# Which absorption line gives the best band gap?

In a magnetic field, the absorption edge of a two-dimensional semiconductor splits into lines, numbered from $n=0$. Draw the tangent to one of them at field $B$, continue it to zero field, and take the intercept as the gap. The curves show the resulting error for a model layer of zero thickness. It combines electron-hole attraction, in a strong-field expansion that is least reliable at the left edge, with a nonparabolic conduction band of roughly GaAs size.

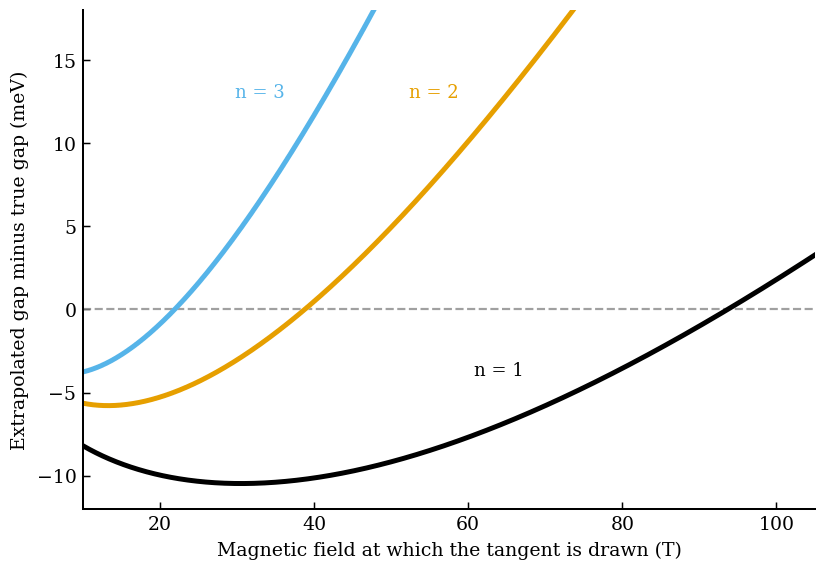

**1. Which line would you use at 20 T, at 40 T and at 95 T?**

The one nearest the dashed line: blue, then orange, then black. Each is best somewhere, and the preferred $n$ falls as the field rises.

**2. At which fields should you change lines?**

Where two curves stand equally far from zero on opposite sides. Blue hands over to orange near 28 T, and orange to black near 56 T. The second change is the costlier: either line then misses the gap by about 8 meV, against 3 to 4 meV at the first. At each handover the mean of the two intercepts falls on the gap, a cancellation tied to these material parameters.

**3. Why does a higher line cross zero at a lower field?**

Attraction lowers the intercept by an amount that grows mainly as $c_n\sqrt B$, where $c_n$ measures the mean attraction in line $n$. Nonparabolicity raises it, at leading order, as $N^2B^2$, with $N=n+\tfrac12$. Balancing the two gives a crossing field

$$B_0\propto\left(\frac{c_n}{N^2}\right)^{2/3}.$$

With $c_1=0.94$ and $c_3=0.72$, the black crossing should lie at 3.7 times the field of the blue one. Divide the two fields read from the figure and the ratio comes out above 4. The main reason is that the band term grows more slowly than $B^2$ at high energy. The black line has the higher Landau energy at its crossing, so its crossing is delayed more.

**4. Suppose you choose the field at which the $n=1$ line is locally straightest. How good is the gap?**

Let $E(B)$ be the line's energy. The tangent intercept is $I=E-BE'$, so

$$\frac{dI}{dB}=-BE''.$$

The line has no curvature where the black curve is flat: at its minimum. Read the depth there; it is the largest error anywhere on the drawn black curve. To the left, attraction makes the line convex; to the right, nonparabolicity makes it concave. At the minimum these curvatures cancel, but the intercept shifts do not, because they depend differently on field.

Where the intercept is exact, the black curve is rising, so the absorption line is concave. For this line, the right gap comes from a tangent to a bent part of the line, and the straightest part gives the worst one.